# Lowest band edge of a rubidium superlattice: response to six changes

## Question

A single $^{87}$Rb atom of mass $M=$ 86.909 amu moves along $z$ in an optical superlattice with periods $d=$ 532 nm and $d/2=$ 266 nm. Model the lattice by $U(z)=\varepsilon V(x)$, where $V$ is the associated Lamé potential with indices $a$ and $b=a-1$:

$$V(x)=a(a+1)\,m\,\mathrm{sn}^2x+a(a-1)\,m\,\mathrm{cd}^2x,$$

$$x=\frac{2Kz}{d},\qquad \varepsilon=\left(\frac{2K}{\pi}\right)^2E_R,\qquad E_R=\frac{h^2}{8Md^2}.$$

Here $a>0$, the Jacobi functions have parameter $m$ (the squared modulus, $0<m<1$), and $\mathrm{cd}=\mathrm{cn}/\mathrm{dn}$. The complete elliptic integrals of the first and second kind are $K$ and $\mathcal E$. The Hamiltonian is $H=\varepsilon(-\partial_x^2+V)$. The reference lattice has the assumed values $a=$ 4 and $m=$ 0.5, and all results belong to this model.

Let $E_0$ be the lowest band edge and $B=\bar U-E_0$ its depth below the spatial mean of $U$. Let $C$ be the ground-state density at $z=0$ divided by that at $z=d/2$. Call the odd Fourier harmonics of $U$ the long lattice and the even ones the short lattice.

Each change below starts from the reference lattice. Predict the sign and size of $\Delta B$, first by reasoning and then by calculation. In parts 1 to 3 also find $C$.

1. The index $a$ is raised to 5 at fixed $m$.
2. The parameter $m$ is raised to 0.6 at fixed $a$ and $d$.
3. The long lattice is reversed in sign.
4. The long lattice is multiplied by $1+\eta$, with $\eta=$ 0.1.
5. The atom is replaced by $^{85}$Rb, of mass $M'=$ 84.912 amu, in the same $U(z)$.
6. All harmonics above the second are removed, leaving a two-colour lattice.

## Solution

### The ground state

Take $\psi_0=\mathrm{dn}^a x$ and define

$$W=-\frac{\psi_0'}{\psi_0}=a\,m\,\frac{\mathrm{sn}\,x\;\mathrm{cn}\,x}{\mathrm{dn}\,x}.$$

The rules $\mathrm{sn}'=\mathrm{cn}\,\mathrm{dn}$, $\mathrm{cn}'=-\mathrm{sn}\,\mathrm{dn}$, $\mathrm{dn}'=-m\,\mathrm{sn}\,\mathrm{cn}$ and the identity $m\,\mathrm{sn}^2\mathrm{cd}^2=\mathrm{cd}^2-\mathrm{cn}^2$ give

$$W^2=a^2m\,(\mathrm{sn}^2x+\mathrm{cd}^2x-1),\qquad W'=a\,m\,(\mathrm{cd}^2x-\mathrm{sn}^2x).$$

Hence $V=W^2-W'+ma^2$. With $L=\partial_x+W$ this reads $H/\varepsilon=L^\dagger L+ma^2$. The operator $L^\dagger L$ is non-negative, and $L$ annihilates the periodic, nodeless function $\psi_0$. So $\psi_0$ is the state at the lowest band edge. Since $\mathrm{dn}\,0=1$ and $\mathrm{dn}\,K=\sqrt{1-m}$,

$$E_0=\varepsilon\,m a^2,\qquad C=(1-m)^{-a}.\tag{1}$$

### The two lattices

A shift of $z$ by $d/2$ is a shift of $x$ by $K$, which interchanges $\mathrm{sn}^2$ and $\mathrm{cd}^2$. It preserves $W^2$ and reverses $W'$, so the long lattice is $-\varepsilon W'$.

With $\theta=2\pi z/d$ and the nome $q=\exp[-\pi K(1-m)/K(m)]$, the Fourier series of $\mathrm{sn}^2$ is

$$m\,\mathrm{sn}^2x=1-\frac{\mathcal E}{K}-\frac{2\pi^2}{K^2}\sum_{n\ge1}\frac{nq^n}{1-q^{2n}}\cos n\theta .$$

The series for $m\,\mathrm{cd}^2x$ has an extra factor $(-1)^n$ in the sum. Therefore $\bar U=2\varepsilon a^2(1-\mathcal E/K)$ and

$$U=\bar U-\sum_{n\ge1}A_n\cos n\theta,\qquad A_n=16E_R\,\frac{nq^n}{1-q^{2n}}\times\begin{cases}a,&n\text{ odd},\\ a^2,&n\text{ even}.\end{cases}\tag{2}$$

Integrating $\varepsilon W'=\sum_{n\text{ odd}}A_n\cos n\theta$ twice, with $\ln\psi_0$ periodic, gives

$$\psi_0^2\propto\exp\left(\sum_{n\text{ odd}}\frac{A_n\cos n\theta}{2n^2E_R}\right).\tag{3}$$

Because $W'$ has zero mean, $B$ is the spatial mean of $\varepsilon W^2$:

$$B=\varepsilon a^2\left(2-m-\frac{2\mathcal E}{K}\right)=\sum_{n\text{ odd}}\frac{A_n^2}{8n^2E_R}.\tag{4}$$

For the reference lattice, $E_R/h=$ 2.03 kHz and $q=$ 0.0432. The amplitudes $A_1/h$, $A_2/h$ and $A_3/h$ are 5.62 kHz, 1.94 kHz and 31.4 Hz. The depth is $B/h=$ 1946.1 Hz and the contrast is $C=$ 16.

### Tools for perturbed lattices

The lowest band edge is the minimum of the energy expectation value over $d$-periodic functions. Let $\langle\cdot\rangle_0$ denote an expectation value in $\psi_0$. For a change $\delta H$ that leaves $\bar U$ fixed, the trial function $\psi_0$ gives

$$\Delta B\ge-\langle\delta H\rangle_0,\tag{5}$$

and the right side is also the first-order estimate of $\Delta B$.

The kinetic energy in $\psi_0$ is $T=\varepsilon\langle W^2\rangle_0$. Substituting $\mathrm{sn}\,x=\sin\varphi$ and $g=\sqrt{1-m\sin^2\varphi}$, so that $dx=d\varphi/g$,

$$T=\varepsilon a^2m^2\,\frac{\int_0^{\pi/2}\sin^2\varphi\,\cos^2\varphi\;g^{2a-3}\,d\varphi}{\int_0^{\pi/2}g^{2a-1}\,d\varphi},$$

which gives $T/h=$ 1590 Hz.

For the numerical calculation, expand in plane waves $e^{ij\theta}$ with $|j|\le8$. The matrix of $H-\bar U$ has diagonal elements $4E_Rj^2$ and off-diagonal elements $-A_{|j-l|}/2$. Its lowest eigenvalue gives $-B$.

### 1. Larger $a$

*Reasoning.* At fixed $m$, $W$ is proportional to $a$, so $B\propto a^2$ increases. By (1), each unit added to $a$ multiplies $C$ by $1/(1-m)$.

*Calculation.* The amplitude $A_1$ grows by 25 %, while $A_2$ and $B$ grow by 56.25 %. Thus $\Delta B/h=$ +1094.7 Hz, and $C$ becomes 32.

### 2. Larger $m$

*Reasoning.* $K(m)$ rises and $K(1-m)$ falls, so $q$ rises. Every $A_n$ then grows, and by (4) so does $B$. To leading order in $q$, $B\propto q^2$. The contrast increases because $1-m$ decreases.

*Calculation.* The nome becomes 0.0570, so the leading-order estimate multiplies $B$ by 1.741. The full expression (4) gives the factor 1.746, or $\Delta B/h=$ +1451.6 Hz. The contrast becomes 39.1.

### 3. Long lattice reversed

*Reasoning.* Reversing $W'$ turns $L^\dagger L$ into its Darboux partner $LL^\dagger$. It also has the same effect on the potential as a translation by $d/2$. A translation changes no energy, so $\Delta B=0$.

*Calculation.* The partner potential is

$$W^2+W'+ma^2=a(a-1)\,m\,\mathrm{sn}^2x+a(a+1)\,m\,\mathrm{cd}^2x=V(x+K).$$

The two coefficients are interchanged and every band is unchanged: the potential is *self-isospectral*. The new ground state is $\mathrm{dn}^{-a}x$, which is proportional to $\mathrm{dn}^a(x+K)$ because $\mathrm{dn}(x+K)=\sqrt{1-m}/\mathrm{dn}\,x$. The density maxima move by 266 nm, and $C$ is replaced by its reciprocal, 0.0625.

### 4. Stronger long lattice

*Reasoning.* Here $\delta H=-\eta\varepsilon W'$. Integration by parts over a period, with $\psi_0'=-W\psi_0$, gives $\langle W'\rangle_0=2\langle W^2\rangle_0$. By (5),

$$\Delta B\ge2\eta T>0 .$$

The depth $B/h$ therefore increases by at least 318 Hz.

*Calculation.* Diagonalisation with the odd amplitudes multiplied by $1+\eta$ gives $\Delta B/h=$ +326 Hz, above the bound.

The bound $\Delta B\ge2\eta T$ is the tangent at $\eta=0$ to the diagonalised depth, which is plotted against $\eta$ for $a=$ 4 and $m=$ 0.5 with the short lattice held fixed. Reversing the long lattice amounts to a translation, so the curve is symmetric about $\eta=-1$, where only the short lattice remains, and returns to the reference depth at $\eta=-2$, the case of part 3. The bound, mirrored for $\eta<-1$, follows the curve closely near $\eta=0$ and $\eta=-2$ and falls further below it away from these points.

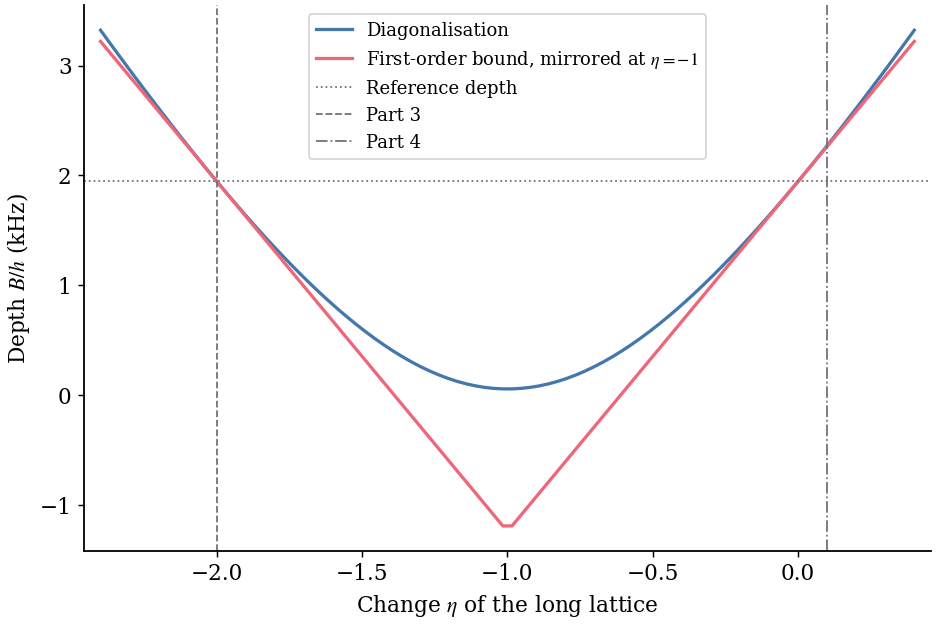

### 5. Lighter isotope

*Reasoning.* The kinetic operator is multiplied by $1+\mu$, where $\mu=M/M'-1=$ 0.0235. This raises the energy of every non-constant trial function while $\bar U$ stays fixed, so $B$ decreases. Together with (5),

$$-\mu T\le\Delta B<0 .$$

The depth $B/h$ falls by at most 37.5 Hz.

*Calculation.* Diagonalisation with the diagonal multiplied by $1+\mu$ gives a fall of 36.8 Hz.

### 6. Two colours

*Reasoning.* Now $\delta H=\sum_{n\ge3}A_n\cos n\theta$. Since $|\cos n\theta|\le1$, the shift obeys $|\Delta B|\le\sum_{n\ge3}A_n$, which corresponds to 38.8 Hz.

For the sign, expand the exponential in (3). All $A_n$ are positive, and products of cosines reduce to cosines with positive weights. Hence $\langle\cos n\theta\rangle_0>0$, and first order predicts that $B$ decreases.

*Calculation.* Averaging $\delta H$ with the density (3) gives a first-order fall in $B/h$ of 1.34 Hz. Diagonalisation with $A_1$ and $A_2$ retained gives a fall of 1.33 Hz. The closed form (4) thus exceeds the depth for this two-colour lattice by 0.068 %.

### Results

The predictions are closed forms in parts 1 to 3 and first-order lower bounds in parts 4 to 6. The reference value of $B/h$ is 1946.1 Hz.

| Change | Sign of $\Delta B$ | Predicted $B/h$ (Hz) | Diagonalised $B/h$ (Hz) |
|---|---|---|---|
| 1. Larger $a$ | positive | 3040.8 | 3040.8 |
| 2. Larger $m$ | positive | 3397.7 | 3397.7 |
| 3. Long lattice reversed | zero | 1946.1 | 1946.1 |
| 4. Stronger long lattice | positive | 2264.6 | 2271.9 |
| 5. Lighter isotope | negative | 1908.7 | 1909.3 |
| 6. Two colours | negative | 1944.8 | 1944.8 |